Dear colleague,

The molecules that you select in one rotational level $J$ of a field-free thermal gas of rigid linear rotors have their axes distributed uniformly over all directions. This follows from the addition theorem for spherical harmonics,

$$\sum_{m=-l}^{l}Y_{lm}(\mathbf n)\,Y_{lm}^*(\mathbf n')=\frac{2l+1}{4\pi}\,P_l(\mathbf n\cdot\mathbf n'),\tag{1}$$

where $\mathbf n$ and $\mathbf n'$ are unit vectors and $P_l$ is a Legendre polynomial. I shall derive (1) by counting harmonic polynomials and using rotational invariance, and then draw from it the density of a filled subshell and the orientational distribution of your rotor.

## Premises and conventions

Write a point of space as $\mathbf x=(x,y,z)=r\mathbf n$, with $\mathbf n=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$, and abbreviate $u=\cos\theta$. Functions on the unit sphere have the inner product

$$\langle\psi,\chi\rangle=\int\psi^*\chi\,d\Omega,\qquad d\Omega=\sin\theta\,d\theta\,d\varphi,$$

where the star denotes complex conjugation and the total solid angle is $4\pi$. A rotation is a real orthogonal matrix $Q$ of determinant 1. It preserves scalar products and $d\Omega$, and any unit vector can be carried into any other by a rotation.

For an integer $l\ge0$, let $V_l$ be the space of homogeneous polynomials of degree $l$ in $x,y,z$ with complex coefficients. Let $\mathcal H_l$ be the subspace of harmonic ones, those with $\Delta p=0$. Homogeneity means $p(\mathbf x)=r^l p(\mathbf n)$, so the values on the unit sphere determine the polynomial. I therefore use the same symbol for a polynomial and for its restriction to the sphere. A spherical harmonic of degree $l$ is the restriction of a member of $\mathcal H_l$.

In polar coordinates the Laplacian is

$$\Delta=\partial_r^2+\frac2r\,\partial_r+\frac{\Delta_S}{r^2},\qquad \Delta_S=\partial_u(1-u^2)\partial_u+\frac{\partial_\varphi^2}{1-u^2},$$

and the squared orbital angular momentum is $\hat L^2=-\hbar^2\Delta_S$. I define the Legendre polynomials by the Rodrigues formula,

$$P_l(u)=\frac1{2^l\,l!}\,\frac{d^l}{du^l}(u^2-1)^l.\tag{2}$$

## Counting the harmonic polynomials

Sort a polynomial $p$ in $V_l$ by powers of $z$:

$$p=\sum_{k=0}^{l}\frac{z^k}{k!}\,a_k(x,y).$$

Each $a_k$ is homogeneous of degree $l-k$ in two variables and so has $l-k+1$ coefficients. Adding these numbers gives the dimension of $V_l$,

$$D_l=\tfrac12(l+1)(l+2).$$

Now put $\Delta=\Delta_\perp+\partial_z^2$, with $\Delta_\perp=\partial_x^2+\partial_y^2$. The operator $\Delta_\perp$ annihilates $a_l$ and $a_{l-1}$, whose degrees are below two, while $\partial_z^2$ lowers each power of $z$ by two. Hence

$$\Delta p=\sum_{k=0}^{l-2}\frac{z^k}{k!}\,\bigl(\Delta_\perp a_k+a_{k+2}\bigr).$$

This vanishes when the coefficient of every power of $z$ vanishes, so harmonicity is equivalent to the recursion

$$a_{k+2}=-\Delta_\perp a_k,\qquad 0\le k\le l-2.\tag{3}$$

The recursion places no condition on $a_0$ and $a_1$, and it fixes all the other $a_k$ in terms of them, each with the right degree. The linear map from $p$ to the pair $(a_0,a_1)$ is therefore one-to-one and onto. There are $l+1$ coefficients in $a_0$ and $l$ in $a_1$, the latter being absent for $l=0$. Thus

$$\dim\mathcal H_l=(l+1)+l=2l+1.\tag{4}$$

For $l=2$, the choices $a_0=x^2,\ xy,\ y^2$ with $a_1=0$ give $x^2-z^2$, $xy$ and $y^2-z^2$. The choices $a_1=x,\ y$ with $a_0=0$ give $xz$ and $yz$, which completes a basis of five.

## These spaces are the angular momentum levels

Apply the polar form of the Laplacian to a member $p=r^l\psi(\mathbf n)$ of $V_l$. The radial derivatives supply the factor $l(l-1)+2l=l(l+1)$, so

$$\Delta p=r^{l-2}\,\bigl[\,l(l+1)\,\psi+\Delta_S\psi\,\bigr].$$

A member of $V_l$ is consequently harmonic if and only if its restriction obeys

$$\Delta_S\psi=-l(l+1)\,\psi.\tag{5}$$

Harmonics of different degree are orthogonal. To see this, take $p$ in $\mathcal H_l$ and $q$ in $\mathcal H_{l'}$ and use Green's second identity in the unit ball. The volume integral vanishes because $p^*$ and $q$ are both harmonic. On the surface, homogeneity gives $\partial_rp^*=lp^*$ and $\partial_rq=l'q$, and so

$$0=\int\bigl(p^*\,\partial_rq-q\,\partial_rp^*\bigr)\,d\Omega=(l'-l)\,\langle p,q\rangle.$$

For your rotor we also need to know that no eigenfunction has been missed. If $q$ lies in $\mathcal H_{l-2k}$, then $r^{2k}q$ lies in $V_l$ and agrees with $q$ on the sphere. The restrictions of $V_l$ therefore contain the mutually orthogonal spaces $\mathcal H_l,\mathcal H_{l-2},\dots$, down to degree 1 or 0. Since $D_l-D_{l-2}=2l+1$, with $D_0=1$ and $D_1=3$, the dimensions of these spaces add up to $D_l$, and they fill the whole of $V_l$.

Every polynomial on the sphere is thus a finite sum of spherical harmonics. By the Stone–Weierstrass theorem, polynomials approximate any continuous function on the sphere uniformly, and continuous functions are dense among the square-integrable ones. The spherical harmonics are therefore complete.

Because $\Delta_S$ is symmetric, any of its eigenfunctions is orthogonal to every $\mathcal H_l$ that belongs to a different eigenvalue. By completeness it must lie in one of the $\mathcal H_l$. So $\mathcal H_l$ is the entire eigenspace of $\hat L^2$ with eigenvalue $\hbar^2l(l+1)$, and (4) is its degeneracy.

## The reproducing kernel

Choose any orthonormal basis $e_1,\dots,e_{2l+1}$ of $\mathcal H_l$ and define

$$K_l(\mathbf n,\mathbf n')=\sum_{a=1}^{2l+1}e_a(\mathbf n)\,e_a^*(\mathbf n').\tag{6}$$

Integrating this against a function $\psi(\mathbf n')$ gives $\sum_a e_a(\mathbf n)\langle e_a,\psi\rangle$, which is the orthogonal projection of $\psi$ on $\mathcal H_l$. For $\psi$ in $\mathcal H_l$ the projection is $\psi$ itself:

$$\int K_l(\mathbf n,\mathbf n')\,\psi(\mathbf n')\,d\Omega'=\psi(\mathbf n).\tag{7}$$

This is the reproducing property. The following three facts determine the kernel on the diagonal $\mathbf n'=\mathbf n$.

**The kernel does not depend on the basis.** A second orthonormal basis has the form $\tilde e_a=\sum_b e_bU_{ba}$ with a unitary matrix $U$. Since $\sum_aU_{ba}U_{ca}^*=\delta_{bc}$,

$$\sum_a\tilde e_a(\mathbf n)\,\tilde e_a^*(\mathbf n')=\sum_{b,c}\delta_{bc}\,e_b(\mathbf n)\,e_c^*(\mathbf n')=K_l(\mathbf n,\mathbf n').$$

**The kernel is invariant under rotations.** If $p$ is homogeneous of degree $l$, so is $p(Q\mathbf x)$. The chain rule and the orthogonality of $Q$ give

$$\Delta\bigl[p(Q\mathbf x)\bigr]=\sum_{i,j,k}Q_{ji}Q_{ki}\,(\partial_j\partial_kp)(Q\mathbf x)=(\Delta p)(Q\mathbf x),$$

so a rotated harmonic polynomial is harmonic. Rotation also preserves inner products, because it preserves $d\Omega$. The functions $e_a(Q\mathbf n)$ are therefore another orthonormal basis of $\mathcal H_l$. They must give the same kernel, which means

$$K_l(Q\mathbf n,Q\mathbf n')=K_l(\mathbf n,\mathbf n').\tag{8}$$

**The diagonal is fixed by the dimension.** Set $\mathbf n'=\mathbf n$ in (8). As $Q\mathbf n$ can be any unit vector, $K_l(\mathbf n,\mathbf n)$ is a constant. Its integral over the sphere is $4\pi$ times that constant. By (6), the same integral is the sum of $2l+1$ squared norms, each equal to one. Hence

$$\sum_{a=1}^{2l+1}|e_a(\mathbf n)|^2=\frac{2l+1}{4\pi}.\tag{9}$$

This is the Unsöld sum rule. It holds for every orthonormal basis of $\mathcal H_l$, so you may use real or complex harmonics and any quantization axis.

## The kernel away from the diagonal

Place the second argument at the north pole $\hat{\mathbf z}$. By (6), $K_l(\mathbf n,\hat{\mathbf z})$ is a linear combination of the $e_a(\mathbf n)$ and belongs to $\mathcal H_l$. By (8), it is unchanged by rotations about the $z$ axis, since these leave $\hat{\mathbf z}$ in place. I now show that these two properties fix it up to a factor.

A rotation about $z$ acts on each $a_k(x,y)$ separately, so an axially symmetric polynomial has axially symmetric $a_0$ and $a_1$. A homogeneous polynomial of degree $s$ in $x,y$ that is constant on circles is a multiple of $(x^2+y^2)^{s/2}$. For odd $s$ it must vanish, because a rotation through $\pi$ reverses its sign. For $l\ge1$, one of the degrees $l$ and $l-1$ is even and the other is odd, so the pair $(a_0,a_1)$ contains a single free constant; the same is true for $l=0$. Recursion (3) then fixes the rest. The axially symmetric members of $\mathcal H_l$ are thus multiples of one polynomial.

To identify it, put $v=(u^2-1)^l$, which satisfies $(u^2-1)v'=2luv$. Differentiating this relation $l+1$ times with the Leibniz rule and collecting terms gives

$$(u^2-1)\,v^{(l+2)}+2u\,v^{(l+1)}-l(l+1)\,v^{(l)}=0.$$

By (2), this is Legendre's equation,

$$\frac{d}{du}\Bigl[(1-u^2)\frac{dP_l}{du}\Bigr]=-l(l+1)\,P_l,\tag{10}$$

which is (5) for a function independent of $\varphi$. Since $v$ is even and of degree $2l$, the powers in $P_l$ are $u^l,u^{l-2},\dots$. Therefore $r^lP_l(z/r)$ is a combination of the terms $z^{l-2k}r^{2k}$ and lies in $V_l$. It is harmonic by (5) and (10), and it is axially symmetric, so it is the polynomial we want.

For its value at the pole, write $v=(u-1)^l(u+1)^l$. At $u=1$, the surviving term of $v^{(l)}$ is the one in which all $l$ derivatives act on the first factor. That term equals $l!\,2^l$, so $P_l(1)=1$. The constant of proportionality is then the diagonal value (9):

$$K_l(\mathbf n,\hat{\mathbf z})=\frac{2l+1}{4\pi}\,P_l(\mathbf n\cdot\hat{\mathbf z}).$$

For a general $\mathbf n'$, choose a rotation with $Q\mathbf n'=\hat{\mathbf z}$. Then $Q\mathbf n\cdot\hat{\mathbf z}=\mathbf n\cdot\mathbf n'$, and (8) gives

$$K_l(\mathbf n,\mathbf n')=K_l(Q\mathbf n,\hat{\mathbf z})=\frac{2l+1}{4\pi}\,P_l(\mathbf n\cdot\mathbf n').\tag{11}$$

This is the addition theorem for an arbitrary orthonormal basis, valid for every integer $l\ge0$ and every pair of directions.

Two consequences will be needed below. First, the Cauchy–Schwarz inequality applied to the sum (6), together with (9), gives $|K_l|\le(2l+1)/4\pi$, and hence $|P_l(u)|\le1$ for $-1\le u\le1$. Second, take $\psi=P_l(\cos\theta)$ and $\mathbf n=\hat{\mathbf z}$ in (7). The azimuthal integral gives $2\pi$ and the right side is 1, so

$$\int_{-1}^{1}P_l(u)^2\,du=\frac{2}{2l+1}.\tag{12}$$

## The basis labelled by m

To turn (11) into (1), we need an orthonormal basis of eigenfunctions of $\hat L_z=-i\hbar\,\partial_\varphi$. For $0\le m\le l$, let $w_m=d^mP_l/du^m$. Differentiating (10) $m$ times gives

$$(1-u^2)\,w_m''-2(m+1)\,u\,w_m'+(l-m)(l+m+1)\,w_m=0.\tag{13}$$

Consider $\psi_m=(1-u^2)^{m/2}w_m(u)\,e^{im\varphi}$. It is the restriction of $(x+iy)^m\,r^{l-m}\,w_m(z/r)$, which lies in $V_l$ because the powers in $w_m$ are $u^{l-m},u^{l-m-2},\dots$. Carrying out the derivatives in $\Delta_S$ gives

$$\Delta_S\psi_m=(1-u^2)^{m/2}e^{im\varphi}\bigl[(1-u^2)w_m''-2(m+1)uw_m'-m(m+1)w_m\bigr].$$

Since $(l-m)(l+m+1)=l(l+1)-m(m+1)$, equation (13) reduces the bracket to $-l(l+1)w_m$. By (5), $\psi_m$ belongs to $\mathcal H_l$, and so does its complex conjugate.

The squared norm of $\psi_m$ is $2\pi I_m$, with $I_m=\int_{-1}^1(1-u^2)^mw_m^2\,du$. Multiplying (13) by $(1-u^2)^m$ puts it in the form

$$\bigl[(1-u^2)^{m+1}w_m'\bigr]'=-(l-m)(l+m+1)\,(1-u^2)^m\,w_m.$$

Multiply this by $w_m$ and integrate by parts. The boundary terms vanish at $u=\pm1$, and $w_m'=w_{m+1}$, so $I_{m+1}=(l-m)(l+m+1)I_m$. Starting from (12), we find

$$I_m=\frac{2}{2l+1}\,\frac{(l+m)!}{(l-m)!}.$$

With the Condon–Shortley sign convention, the normalized functions for $m\ge0$ are

$$Y_{lm}=(-1)^m\sqrt{\frac{2l+1}{4\pi}\,\frac{(l-m)!}{(l+m)!}}\;\sin^m\!\theta\;w_m(\cos\theta)\,e^{im\varphi},\tag{14}$$

and $Y_{l,-m}=(-1)^mY_{lm}^*$. Different values of $m$ give orthogonal functions through the integral over $\varphi$. There are $2l+1$ of them, so by (4) they form a basis. Inserting this basis in (6) and using (11) proves (1). The sign convention has no effect on the theorem, since a constant phase of $Y_{lm}$ cancels against its conjugate.

In angles, the argument of $P_l$ in (1) is the cosine of the angle $\gamma$ between the two directions,

$$\cos\gamma=\cos\theta\cos\theta'+\sin\theta\sin\theta'\cos(\varphi-\varphi').\tag{15}$$

The terms with $m$ and $-m$ in (1) are complex conjugates, so each such pair adds up to a real term proportional to $\cos m(\varphi-\varphi')$.

## A filled subshell

Take as the premise a single Slater determinant built from the spin orbitals $R(r)Y_{lm}(\mathbf n)\chi_\sigma$. Here $\chi_\sigma$ is one of two orthonormal spin functions, and all orbitals share one radial function with $\int_0^\infty|R|^2r^2\,dr=1$. For a determinant of orthonormal spin orbitals, the electron number density is the sum of the densities of the occupied orbitals. When all $2(2l+1)$ are occupied, (9) gives

$$n_e(\mathbf x)=2\,|R(r)|^2\sum_{m=-l}^{l}|Y_{lm}(\mathbf n)|^2=\frac{2l+1}{2\pi}\,|R(r)|^2.$$

The density is spherical, whatever the radial function, and it integrates to $2(2l+1)$ electrons. A half-filled subshell with each $m$ occupied once and all spins parallel has half this density and is spherical too.

## The thermal rotor

My model of your molecule consists of two distinguishable point masses $m_1$ and $m_2$ at a fixed distance $d$, without spin or electronic angular momentum and in no external field. The unit vector $\mathbf n$ points from the first mass to the second. With the reduced mass $\mu=m_1m_2/(m_1+m_2)$, the rotational Hamiltonian is

$$\hat H=\frac{\hat L^2}{2\mu d^2}=-B\,\Delta_S,\qquad B=\frac{\hbar^2}{2\mu d^2},$$

so that $B$ is an energy. I write $J,M$ in place of $l,m$. We have shown that the levels are the spaces $\mathcal H_J$, with energies $BJ(J+1)$ and degeneracies $2J+1$. Every $J\ge0$ occurs, because distinguishable masses impose no exchange symmetry.

In canonical equilibrium at temperature $T$, the density operator is $\hat\rho=e^{-\hat H/k_BT}/Z$. With $b=B/k_BT$, the partition function and the fraction of molecules in level $J$ are

$$Z=\sum_{J=0}^\infty(2J+1)\,e^{-bJ(J+1)},\qquad f_J=\frac{(2J+1)\,e^{-bJ(J+1)}}{Z}.\tag{16}$$

The Boltzmann factor is the same for all states of a level. The normalized state of the molecules selected in level $J$, without regard to $M$, is therefore the projector on $\mathcal H_J$ divided by $2J+1$. The kernel of that projector is (11), so the density matrix in the orientation variables is

$$\rho_J(\mathbf n,\mathbf n')=\frac1{2J+1}\sum_{M=-J}^{J}Y_{JM}(\mathbf n)\,Y_{JM}^*(\mathbf n')=\frac{P_J(\cos\gamma)}{4\pi}.\tag{17}$$

Its diagonal is the probability per unit solid angle of finding the axis along $\mathbf n$:

$$W_J(\mathbf n)=\rho_J(\mathbf n,\mathbf n)=\frac1{4\pi}.\tag{18}$$

This is the uniform distribution with which I began, and it holds for every $J$ and every $T>0$. A single state with $J\ge1$ is not uniform: by (14), its density at the pole is $(2J+1)/4\pi$ for $M=0$ and zero otherwise. The uniformity comes from the equal weights within the level, so it survives any change of the $f_J$ that keeps those weights equal.

The converse fails: a uniform distribution does not imply equal weights. For $J=1$, take a mixture of the $M$ states with probabilities $p_M$ that add up to one. From (14), $|Y_{10}|^2=3\cos^2\theta/4\pi$ and $|Y_{1,\pm1}|^2=3\sin^2\theta/8\pi$, so

$$\sum_Mp_M\,|Y_{1M}|^2=\frac{1+(3p_0-1)\,P_2(\cos\theta)}{4\pi}.$$

If you find this distribution uniform, you have established $p_0=1/3$, while the difference $p_1-p_{-1}$ remains undetermined.

For the whole gas, the density matrix is the sum of (17) over the levels with weights $f_J$:

$$\rho(\mathbf n,\mathbf n')=\frac{C(\gamma)}{4\pi},\qquad C(\gamma)=\sum_{J=0}^\infty f_J\,P_J(\cos\gamma).\tag{19}$$

The series converges uniformly because $|P_J|\le1$ and the $f_J$ add up to one. The function $C$ is the ratio of an off-diagonal element to a diagonal one, and I call it the orientational coherence. Since $C(0)=1$, the distribution of axes carries no information on the temperature. The off-diagonal elements do carry it: integrating (19) term by term, with (12) and the orthogonality of different degrees, recovers each population as

$$f_J=\frac{2J+1}{2}\int_0^\pi C(\gamma)\,P_J(\cos\gamma)\,\sin\gamma\,d\gamma.$$

## Numbers for a model CO rotor in J = 2

Take a model of CO in a process gas at 300 K, with masses of 12 amu and 16 amu and an assumed bond length of 0.11 nm. The energies and populations that follow belong to this model. The reduced mass is 6.86 amu and $B$ is 0.252 meV, which makes $b$ equal to 0.00974.

I sum (16) through $J=60$. The summand decreases wherever $b(2J+1)^2>2$, which holds from that point on. The omitted tail is therefore below the integral of the summand from 60 to infinity, which is $e^{-60\cdot61\,b}/b$, or 3.3 × 10⁻¹⁴. The partition function is 103.0, and the fraction $f_2$ of molecules in $J=2$ is 0.0458.

For this level, $P_2(u)=(3u^2-1)/2$, and (14) gives

$$Y_{20}=\sqrt{\frac5{16\pi}}\,(3\cos^2\theta-1),$$

$$Y_{2,\pm1}=\mp\sqrt{\frac{15}{8\pi}}\,\sin\theta\cos\theta\,e^{\pm i\varphi},\qquad Y_{2,\pm2}=\sqrt{\frac{15}{32\pi}}\,\sin^2\theta\,e^{\pm2i\varphi}.$$

Each state has weight $1/5$. The contributions to $4\pi W_2$ are then $\tfrac14(3\cos^2\theta-1)^2$ from $M=0$, $3\sin^2\theta\cos^2\theta$ from the pair $M=\pm1$, and $\tfrac34\sin^4\theta$ from the pair $M=\pm2$. They add up to one at each angle, as (18) requires:

| $\theta$ | $M=0$ | $M=\pm1$ | $M=\pm2$ | Sum |
|---|---|---|---|---|
| $0$ | 1.0000 | 0 | 0 | 1.0000 |
| $\pi/6$ | 0.3906 | 0.5625 | 0.0469 | 1.0000 |
| $\pi/3$ | 0.0156 | 0.5625 | 0.4219 | 1.0000 |
| $\pi/2$ | 0.2500 | 0 | 0.7500 | 1.0000 |

Suppose you accept molecules whose axis lies in a cone of half-angle $\theta_0=\pi/6$. Of the thermal molecules in $J=2$ you accept the fraction $(1-\cos\theta_0)/2$, or 0.0670, wherever you point the cone. These make up a fraction 0.00307 of the whole gas. For a sample prepared in $M=0$, with the cone along $z$, the accepted fraction would be $\tfrac58\int_{\cos\theta_0}^1(3u^2-1)^2\,du$, or 0.223, which is larger by a factor of 3.32.

The three contributions to $4\pi W_2$ rise and fall with $\theta$, yet their sum stays at one from pole to pole. The curves are those of the level $J=2$ with weight $1/5$ for each state, and the vertical line marks the edge $\theta_0=\pi/6$ of your cone when it points along $z$. The $M=0$ contribution peaks on the axis, where the other two vanish, which is why a sample prepared in that state puts more of its molecules into the cone.

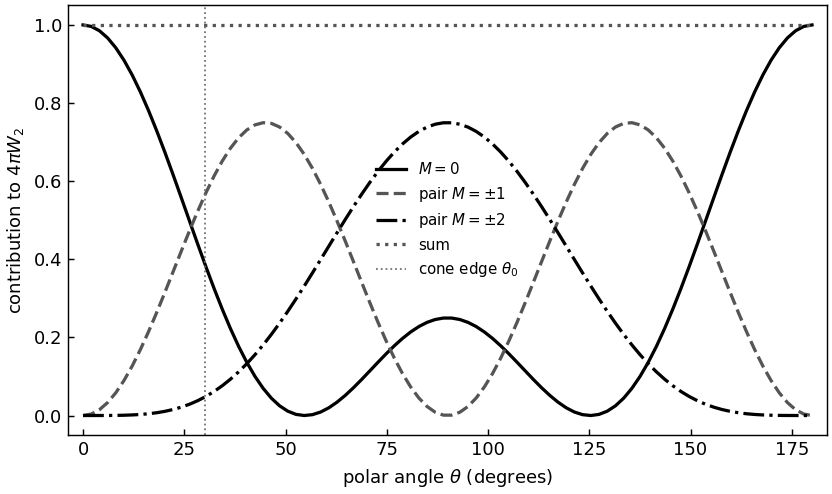

For an off-diagonal element of the same level, take the directions $(\theta,\varphi)$ = (40°, 0°) and $(\theta',\varphi')$ = (50°, 10°). By (15) they are 12.2° apart. The left side of (1) receives 0.01812 from $M=0$, 0.28502 from $M=\pm1$ and 0.06799 from $M=\pm2$, for a total of 0.37113. The right side, $5P_2(\cos\gamma)/4\pi$, is 0.37113.

By (17), the coherence between these two directions for the molecules selected in $J=2$ is $P_2(\cos\gamma)$, or 0.933. For the whole gas, (19) summed through $J=60$ gives the smaller value 0.312. In both ensembles, the probability density for finding the axis along any direction you choose is $1/4\pi$, or 0.0796 per steradian.